# Why is the mean Y···Y distance of a linear XY₂ molecule less than twice the mean bond length?

## Question

I am setting up a model of hot MgCl₂ vapour for an electron-diffraction calculation. I assume free Y–X–Y molecules (X = Mg, Y = Cl) with a linear equilibrium shape and the potential

$$V=\tfrac12 f\,(r_1-r_e)^2+\tfrac12 f\,(r_2-r_e)^2+\tfrac12 k_\phi\,\phi^2 .\tag{1}$$

Here $r_1$ and $r_2$ are the bond lengths, and $\phi$ is the deviation from linearity, that is, $\pi$ minus the Y–X–Y angle, in radians. My assumed model parameters are $r_e$ = 2.2 Å, $f$ = 200 N/m and $k_\phi$ = 1 eV. The masses are $m_X$ = 24.3 amu and $m_Y$ = 35.45 amu, and the temperature is $T$ = 1200 K.

Classical thermal averaging gives a mean bond length of 2.208 Å and a mean Cl···Cl distance of 4.306 Å. A triangle with these sides has an angle of 154.5° at Mg, although I put in a linear molecule.

How does the deficit follow from the vibrations, and can it be derived in two independent ways? How do I get from the distances in the scattering pattern to distances that fit on a straight line? And what does each derivation assume?

## Answer

The deficit is the **Bastiansen–Morino shrinkage**. Write $\langle\cdots\rangle$ for the thermal average and $r_g=\langle r\rangle$ for the mean distance of a pair of atoms. To second order in the vibrational amplitudes,

$$\boxed{\;\delta\equiv 2r_g(\mathrm{XY})-r_g(\mathrm{YY})=2\cdot K(\mathrm{XY})-K(\mathrm{YY})=\tfrac14 r_e\langle\phi^2\rangle\;}\tag{2}$$

where $K$, defined in (4), measures the motion of a pair perpendicular to the molecular axis. Route 1 obtains (2) from Cartesian displacements and evaluates it with quantum normal modes. Route 2 obtains it from the triangle of the three atoms and evaluates it with a classical configuration integral.

### Conventions

Let the bond vector $\mathbf b_1$ point from the first Y atom to X, and $\mathbf b_2$ from X to the second Y atom. Then $r_n=|\mathbf b_n|$, the Y···Y distance is $R=|\mathbf b_1+\mathbf b_2|$, and $\phi$ is the angle between $\mathbf b_1$ and $\mathbf b_2$, with $0\le\phi\le\pi$.

The angle $\phi$ is the full deviation: in a symmetric bent shape each bond makes the angle $\phi/2$ with the Y···Y line. It is a polar angle, so $\langle\phi^2\rangle$ includes both perpendicular directions of bending. The two Y atoms are identical, so the two bonds have the same averages.

### Route 1: Cartesian displacements and normal modes

**Step 1. Expand one distance.** Attach to the molecule a frame that treats the two Y atoms alike and has the equilibrium positions on its $z$ axis. Consider a pair with equilibrium separation $r_0$, which is $r_e$ for XY and $2r_e$ for YY. If the displacements of its two atoms differ by $(\Delta x,\Delta y,\Delta z)$, its length is

$$\begin{aligned}r&=\sqrt{(r_0+\Delta z)^2+\Delta x^2+\Delta y^2}\\&=r_0+\Delta z+\frac{\Delta x^2+\Delta y^2}{2r_0}-\frac{\Delta z\,(\Delta x^2+\Delta y^2)}{2r_0^2}+\cdots\end{aligned}\tag{3}$$

Let $\epsilon\ll1$ be the ratio of a root-mean-square displacement to $r_e$. In the harmonic approximation the distribution of the displacements is even, so the odd moments vanish. They arise from the cubic terms of the potential and from the centrifugal force, and these forces are smaller than the harmonic restoring forces by one power of $\epsilon$.

Hence $\langle\Delta z\rangle$ is of order $\epsilon^2r_e$, the same order as the quadratic term of (3), and has to be kept. The mean of the cubic term is of order $\epsilon^4r_e$. Averaging gives

$$r_g=r_0+\langle\Delta z\rangle+K+O(\epsilon^4r_e),\qquad K=\frac{\langle\Delta x^2\rangle+\langle\Delta y^2\rangle}{2r_0}.\tag{4}$$

**Step 2. Cancel the longitudinal terms.** Split each bond vector as

$$\mathbf b_n=(r_e+\Delta z_n)\,\mathbf e_z+\mathbf d_n,$$

with $\mathbf d_n$ perpendicular to the axis. The Y···Y vector is $\mathbf b_1+\mathbf b_2$, so its longitudinal displacement is $\Delta z_1+\Delta z_2$ and its transverse displacement is $\mathbf d_1+\mathbf d_2$.

Now add (4) for the two bonds and subtract (4) for the YY pair. The equilibrium lengths cancel because $r_e+r_e=2r_e$. The longitudinal terms cancel because averaging is linear: $\langle\Delta z_1\rangle+\langle\Delta z_2\rangle=\langle\Delta z_1+\Delta z_2\rangle$. What remains is

$$\delta=2\cdot K(\mathrm{XY})-K(\mathrm{YY}).\tag{5}$$

At this order the cubic force constants and the centrifugal stretching enter (4) through $\langle\Delta z\rangle$. They therefore shift the individual mean distances and drop out of $\delta$.

**Step 3. Turn the transverse terms into an angle.** Before averaging, the right side of (5) is

$$\frac{|\mathbf d_1|^2}{2r_e}+\frac{|\mathbf d_2|^2}{2r_e}-\frac{|\mathbf d_1+\mathbf d_2|^2}{4r_e}=\frac{|\mathbf d_2-\mathbf d_1|^2}{4r_e}.\tag{6}$$

To first order, the unit vector along $\mathbf b_n$ is $\mathbf e_z+\mathbf d_n/r_e$. The small angle between two unit vectors equals the length of their difference to this order, so $\phi=|\mathbf d_2-\mathbf d_1|/r_e$. The right side of (6) is then $r_e\phi^2/4$, and its average completes the proof of (2).

A small tilt of the frame adds the same vector to $\mathbf d_1$ and $\mathbf d_2$. It changes the separate values of $K$ and leaves the combination (6) unchanged.

**Step 4. Fix the frame.** To give each pair a definite $K$, impose the Eckart conditions on the atomic displacements $\mathbf u_i$ from the equilibrium positions $\mathbf a_i$:

$$\sum_i m_i\mathbf u_i=0,\qquad\sum_i m_i\,\mathbf a_i\times\mathbf u_i=0 .$$

The equilibrium positions are $\mp r_e\mathbf e_z$ for the Y atoms and the origin for X. The second condition then says that the two Y atoms have equal transverse displacements. Thus $\mathbf d_1+\mathbf d_2=0$, and the $z$ axis is parallel to the instantaneous Y···Y line.

Write $\mathbf d_1=-\mathbf d_2=\boldsymbol\rho$, the two-dimensional offset of X from that line. Then $\phi=2\rho/r_e$ to first order, and

$$K(\mathrm{YY})=0,\qquad K(\mathrm{XY})=\frac{\langle\rho^2\rangle}{2r_e}=\frac{r_e\langle\phi^2\rangle}{8}.\tag{7}$$

**Step 5. Quantise the bend.** With $M=m_X+2m_Y$, the first Eckart condition gives the transverse displacements $2m_Y\boldsymbol\rho/M$ for X and $-m_X\boldsymbol\rho/M$ for each Y. Their kinetic energy adds up to $\tfrac12\mu|\dot{\boldsymbol\rho}|^2$, where $\mu=2m_Xm_Y/M$.

The bending energy in (1) becomes $\tfrac12(4k_\phi/r_e^2)\rho^2$. Axial symmetry forbids a term bilinear in $\boldsymbol\rho$ and a stretching displacement. In the harmonic approximation the two components of $\boldsymbol\rho$ are therefore independent normal coordinates with the common angular frequency

$$\omega=\sqrt{\frac{4k_\phi}{\mu r_e^2}}.\tag{8}$$

In the oscillator level $n$, one component has the mean square $(2n+1)\hbar/2\mu\omega$. The Boltzmann average of $2n+1$ is $\coth(\hbar\omega/2k_BT)$. Adding the two components gives

$$\langle\rho^2\rangle=\frac{\hbar}{\mu\omega}\coth\frac{\hbar\omega}{2k_BT}.$$

By (5) and (7), $\delta=\langle\rho^2\rangle/r_e$. Eliminating $\mu$ with (8) gives

$$\delta=\frac{r_e\hbar\omega}{4k_\phi}\coth\frac{\hbar\omega}{2k_BT}.\tag{9}$$

As $T\to0$, the zero-point motion leaves the shrinkage $r_e\hbar\omega/4k_\phi$. For $\hbar\omega\ll k_BT$, the series $x\coth x=1+x^2/3+\cdots$ gives

$$\delta=\frac{r_ek_BT}{2k_\phi}\left[1+\frac1{12}\left(\frac{\hbar\omega}{k_BT}\right)^2+\cdots\right].\tag{10}$$

### Route 2: the triangle and the configuration integral

This route works with the three internal coordinates $r_1$, $r_2$ and $\phi$, and it treats the nuclei classically.

**Step 1. Find the distribution of shapes.** In laboratory Cartesian coordinates the kinetic energy does not depend on the positions. The momentum integrals of the canonical distribution therefore give a constant factor, which contains the masses and cancels from every average over positions. These integrals include the overall rotation, so its centrifugal effect is contained in what follows.

Change variables to the position of X and the two bond vectors, a transformation with unit Jacobian. Describe $\mathbf b_2$ in spherical coordinates whose polar axis lies along $\mathbf b_1$, with azimuth $\chi$:

$$d^3b_1\,d^3b_2=r_1^2\,dr_1\,d\Omega_1\;r_2^2\,dr_2\,\sin\phi\,d\phi\,d\chi .$$

The potential depends neither on the direction $\Omega_1$ nor on $\chi$. Integrating over both leaves

$$dP\propto r_1^2\,r_2^2\,\sin\phi\;e^{-V/k_BT}\,dr_1\,dr_2\,d\phi .\tag{11}$$

For the potential (1) this is a product of three factors, so $r_1$, $r_2$ and $\phi$ are statistically independent. Their spreads are set by two dimensionless numbers, each of second order in the amplitudes:

$$\sigma^2=\frac{k_BT}{fr_e^2},\qquad\tau=\frac{k_BT}{k_\phi}.$$

**Step 2. Solve the triangle.** The law of cosines, $R^2=r_1^2+r_2^2+2r_1r_2\cos\phi$, can be written in two half-angle forms:

$$\begin{aligned}R^2&=(r_1+r_2)^2-4r_1r_2\sin^2\frac\phi2\\&=(r_1+r_2)^2\cos^2\frac\phi2+(r_1-r_2)^2\sin^2\frac\phi2 .\end{aligned}\tag{12}$$

The first form shows that $R<r_1+r_2$ in every configuration with $\phi>0$. Since $\delta=\langle r_1+r_2-R\rangle$, the shrinkage is positive for any distribution that gives weight to bent shapes. Bends in opposite directions both shorten $R$, so they cannot cancel in the average.

Expanding the square root of the first form in $\phi$ gives

$$r_1+r_2-R=\frac{r_1r_2}{2(r_1+r_2)}\,\phi^2+O(\phi^4).\tag{13}$$

The mean of the prefactor is $r_e/4$, with a relative correction of order $\sigma^2$. To second order, therefore, $\delta=\tfrac14r_e\langle\phi^2\rangle$, which is the outer equality of (2).

**Step 3. Do the radial integrals.** Each bond has the weight $r^2$ times a Gaussian of mean $r_e$ and variance $\sigma^2r_e^2$. For $\sigma\ll1$, extend the lower limit to $-\infty$, which adds terms exponentially small in $1/\sigma^2$. The first three moments of the Gaussian are $r_e$, $r_e^2(1+\sigma^2)$ and $r_e^3(1+3\sigma^2)$. The mean bond length is the third divided by the second:

$$r_g(\mathrm{XY})=r_e\,\frac{1+3\sigma^2}{1+\sigma^2}=r_e\,(1+2\sigma^2+\cdots).\tag{14}$$

To leading order each bond has the variance $\sigma^2r_e^2$. By independence, $r_1+r_2$ and $r_1-r_2$ each have the variance $2\sigma^2r_e^2$.

**Step 4. Do the angular integrals.** The average of a function $g(\phi)$ is

$$\langle g\rangle=\frac{\int_0^\pi g(\phi)\,\sin\phi\;e^{-\phi^2/2\tau}\,d\phi}{\int_0^\pi\sin\phi\;e^{-\phi^2/2\tau}\,d\phi}.\tag{15}$$

For $\tau\ll1$, write $\sin\phi=\phi\,(1-\phi^2/6+\cdots)$ and extend the upper limit to infinity. Each term then follows from

$$\int_0^\infty\phi^{2n+1}e^{-\phi^2/2\tau}\,d\phi=2^n\,n!\;\tau^{n+1}.$$

The two moments needed below are

$$\langle\phi^2\rangle=\frac{2\tau-\tfrac43\tau^2+\cdots}{1-\tfrac13\tau+\cdots}=2\tau\left(1-\frac\tau3+\cdots\right),\qquad\langle\phi^4\rangle=8\tau^2+\cdots\tag{16}$$

The leading term gives $\delta=r_e\tau/2=r_ek_BT/2k_\phi$. This is the leading term of (10), obtained here without a frequency or a mass.

**Step 5. Carry the expansion one order further.** The square root of the second form of (12) is

$$R=(r_1+r_2)\cos\frac\phi2+\frac{(r_1-r_2)^2\,\phi^2}{16\,r_e}+\cdots\tag{17}$$

The mean of the second term is $\eta=r_e\sigma^2\tau/4$ to leading order. By independence, the first term has the mean $2r_g(\mathrm{XY})\langle\cos(\phi/2)\rangle$. From (16),

$$\Big\langle1-\cos\frac\phi2\Big\rangle=\frac{\langle\phi^2\rangle}{8}-\frac{\langle\phi^4\rangle}{384}+\cdots=\frac\tau4\left(1-\frac{5\tau}{12}+\cdots\right).$$

Multiplying by $2r_g(\mathrm{XY})$ from (14) and subtracting $\eta$ gives

$$\delta=\frac{r_e\tau}{2}\left(1-\frac{5}{12}\,\tau+\frac32\,\sigma^2+\cdots\right).\tag{18}$$

**Step 6. Recover $K$ from the triangle.** Let $\gamma_1$ and $\gamma_2$ be the interior angles at the two Y atoms, so that $\gamma_1+\gamma_2=\phi$. The projections of the bonds on the Y···Y line are $p_n=r_n\cos\gamma_n$, and they add up to $R$ in every configuration.

The sine rule, $r_1\sin\gamma_1=r_2\sin\gamma_2$, gives $\gamma_n=\phi/2$ to leading order. The mean bond length therefore exceeds its mean projection by

$$\langle r_n-p_n\rangle=\langle r_n(1-\cos\gamma_n)\rangle=\frac{r_e\langle\phi^2\rangle}{8}+\cdots\tag{19}$$

The height of the triangle is $r_n\sin\gamma_n=r_e\phi/2$ to leading order, so (19) is the mean square height divided by $2r_e$. That is the definition of $K(\mathrm{XY})$ with the Y···Y line as axis. The YY pair has no component perpendicular to its own line, so $K(\mathrm{YY})=0$. Summing (19) over both bonds gives the middle member of (2).

### From the scattering pattern to a consistent geometry

**The distance in the pattern.** Assume single scattering by independent atoms in randomly oriented molecules. Let $s=(4\pi/\lambda)\sin\theta$, with wavelength $\lambda$ and scattering angle $2\theta$. By the Debye formula, a pair whose distance has the normalised distribution $P(r)$ contributes a term proportional to $\langle\sin(sr)/sr\rangle$.

Absorb the factor $1/r$ into a second normalised distribution:

$$w(r)=\frac{r_a\,P(r)}{r},\qquad r_a=\frac1{\langle1/r\rangle}.\tag{20}$$

The mean of $w$ is $\int r\,w\,dr=r_a$. Call its variance $l^2$. The cumulant expansion of $\int w\,e^{isr}dr$ then gives

$$\Big\langle\frac{\sin sr}{r}\Big\rangle=\frac1{r_a}\,e^{-l^2s^2/2+O(s^4)}\,\sin\!\big(sr_a+O(s^3)\big).\tag{21}$$

The phase of the oscillation thus determines $r_a$, and its damping determines $l$.

**First correction: from $r_a$ to $r_g$.** The second moment of $w$ is $\int r^2w\,dr=r_ar_g$. Hence $l^2=r_ar_g-r_a^2$, or, with no expansion,

$$r_g=r_a+\frac{l^2}{r_a}.\tag{22}$$

This removes the weighting by $1/r$. The shrinkage (2) is a property of the $r_g$ values, so it is still present after this step.

**Second correction: from $r_g$ to $r_\alpha$.** Define

$$r_\alpha=r_a+\frac{l^2}{r_a}-K=r_g-K .\tag{23}$$

By (4), $r_\alpha=r_0+\langle\Delta z\rangle$ to second order; in this convention the centrifugal stretching stays inside $\langle\Delta z\rangle$. Axial symmetry makes the mean transverse displacements zero. So $r_\alpha$ is the distance between the mean positions of two atoms, whereas $r_g$ is their mean distance. The mean positions lie on the axis, and (2) gives

$$2r_\alpha(\mathrm{XY})-r_\alpha(\mathrm{YY})=\delta-\big[2\cdot K(\mathrm{XY})-K(\mathrm{YY})\big]=0\tag{24}$$

up to terms of fourth order in the amplitudes. In the language of Route 2, $r_\alpha(\mathrm{XY})$ is the mean projection $\langle p_n\rangle$, and (24) is the average of $p_1+p_2=R$.

### Numbers for your model

All values in this section belong to the model (1) with your assumed parameters.

For Route 1, the reduced mass is $\mu$ = 18.1 amu and the bending wavenumber is $\omega/2\pi c$ = 111 cm⁻¹, so $\hbar\omega/k_BT$ = 0.134. Equation (9) gives $\delta$ = 0.1139 Å at 1200 K, and 0.0076 Å in the limit $T\to0$.

For Route 2, $\tau$ = 0.103 and $\sigma^2$ = 0.00171. The leading term $r_e\tau/2$ is 0.1137 Å, and the series (18) gives 0.1091 Å.

To follow the corrections (22) and (23), we need the classical $r_a$ values. The Gaussian moments of Step 3 give $r_a(\mathrm{XY})=r_e(1+\sigma^2)$. For a narrowly distributed variable $u$, expansion about the mean gives $1/\langle1/u\rangle=\langle u\rangle-\operatorname{var}(u)/\langle u\rangle+\cdots$, which is $2r_e(1+\tfrac32\sigma^2)$ for $u=r_1+r_2$. The second term of (17) shifts both Y···Y distances by $\eta$ to leading order, so

$$\begin{aligned}r_g(\mathrm{YY})&=2r_g(\mathrm{XY})\,\langle\cos(\phi/2)\rangle+\eta,\\r_a(\mathrm{YY})&=\frac{2r_e\,(1+\tfrac32\sigma^2)}{\langle\sec(\phi/2)\rangle}+\eta .\end{aligned}\tag{25}$$

The table uses (14) and (25), with the angular averages (15) integrated numerically. It takes $l$ from (22) and uses the classical second-order value $K(\mathrm{XY})=r_e\tau/4$. The last column is twice the Mg–Cl entry minus the Cl···Cl entry.

| Quantity | Mg–Cl (Å) | Cl···Cl (Å) | Deficit (Å) |
|---|---|---|---|
| $r_a$ | 2.2038 | 4.2993 | 0.1082 |
| $l$ | 0.0909 | 0.1674 | – |
| $l^2/r_a$ | 0.0038 | 0.0065 | 0.0010 |
| $r_g$ | 2.2075 | 4.3058 | 0.1092 |
| $K$ | 0.0569 | 0 | 0.1137 |
| $r_\alpha$ | 2.1506 | 4.3058 | -0.0045 |

The mismatch left in the last row is less than a twentieth of the shrinkage. It comes from the higher orders that the second-order $K$ omits: the two correction terms in (18) predict -0.0046 Å for it.

The angle in your question follows from (2). A triangle built from the mean distances has an apparent bend $\phi_{\rm app}$ given by $r_g(\mathrm{YY})=2r_g(\mathrm{XY})\cos(\phi_{\rm app}/2)$. Expanding the cosine gives $\delta=r_e\phi_{\rm app}^2/4$, so $\phi_{\rm app}^2=\langle\phi^2\rangle$ to second order. In your model the apparent bend is 25.5°, and the root-mean-square bend from (15) is 25.6°.

The consistent distance $r_\alpha$ differs from the equilibrium distance. Equations (14) and (23) give, to second order,

$$r_\alpha(\mathrm{XY})-r_e=\langle\Delta z\rangle=r_e\left(2\sigma^2-\frac\tau4\right),$$

which is -0.049 Å here. The classical mean bond length (14) does not contain $k_\phi$, so in this model, at a given temperature, a softer bend tilts the bonds further without changing their mean length. The positive term $K$ in (4) is offset by a contribution $-K$ to $\langle\Delta z\rangle$.

### What each route assumes

**Both routes** take free molecules with two equivalent bonds, in thermal equilibrium on one potential surface with a linear minimum. Linearity is the premise that cancels the equilibrium lengths in $\delta$. A rigid molecule bent by a small angle $\phi_0$ has the deficit $r_e\phi_0^2/4$ by (13), so a positive $\delta$ by itself does not distinguish a bent molecule from a vibrating linear one. Equation (24) tests linearity when $K$ comes from a bending constant known independently of that deficit.

**Route 1** assumes:

- Displacements are small compared with $r_e$, so that (3) can be cut off after the quadratic term.
- The potential is smooth and has a harmonic leading term, which fixes the orders of the odd moments. Equations (5) and (6) need no further information on its form.
- The separate values of $K$ in (7) refer to the Eckart frame. Their combination in (2) is independent of a small tilt of that frame.
- For (9), the bend is a harmonic quantum oscillator, decoupled from rotation and stretching. The ratio $\hbar\omega/k_BT$ is unrestricted.

This route leaves $\langle\Delta z\rangle$ undetermined, so it yields the shrinkage without yielding the individual mean distances.

**Route 2** assumes:

- The nuclei obey classical statistics, which requires the vibrational quanta to be small compared with $k_BT$. The resulting averages are independent of the masses and contain no zero-point motion.
- The potential separates into two stretches and a bend, as in (1), so that the distribution (11) factorises.
- For (14), (16), (18) and (25), the stretches are harmonic in the bond lengths and the bend is harmonic in the angle. The expansions require $\sigma^2\ll1$ and $\tau\ll1$.

The inequality $\delta>0$ rests on the geometry (12) and needs none of these three premises. With them, the route yields the individual mean distances and the fourth-order terms of the shrinkage.

**The two routes overlap** for $\hbar\omega\ll k_BT\ll k_\phi$ and $\sigma^2\ll1$, where both give $\delta=r_ek_BT/2k_\phi$. Each supplies a correction that the other omits. In your model the quantum term in (10) changes this value by +0.15 %, and the amplitude terms in (18) change it by −4.1 %, so the finite amplitude is the larger of the two corrections at 1200 K.

The two routes leave their common straight line $r_ek_BT/2k_\phi$ at opposite ends of the temperature range: the quantum result (9) levels off at the zero-point value 0.0076 Å well below $\hbar\omega/k_B$ = 160 K, while the classical series (18) falls further below the line as the vapour gets hotter. The figure shows $\delta$ against $T$ for your MgCl₂ model, with $r_e$ = 2.2 Å, $f$ = 200 N/m and $k_\phi$ = 1 eV held fixed.

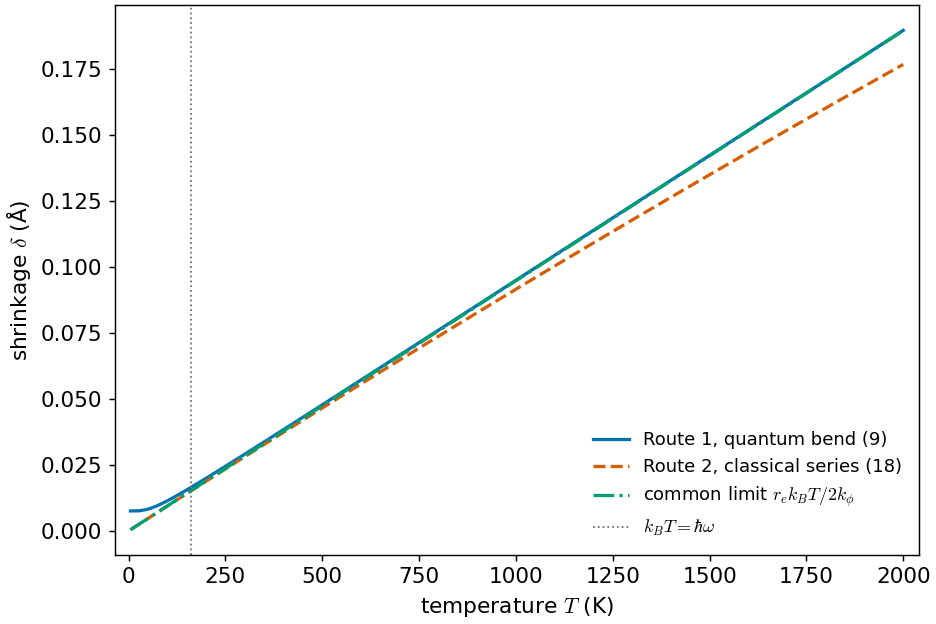

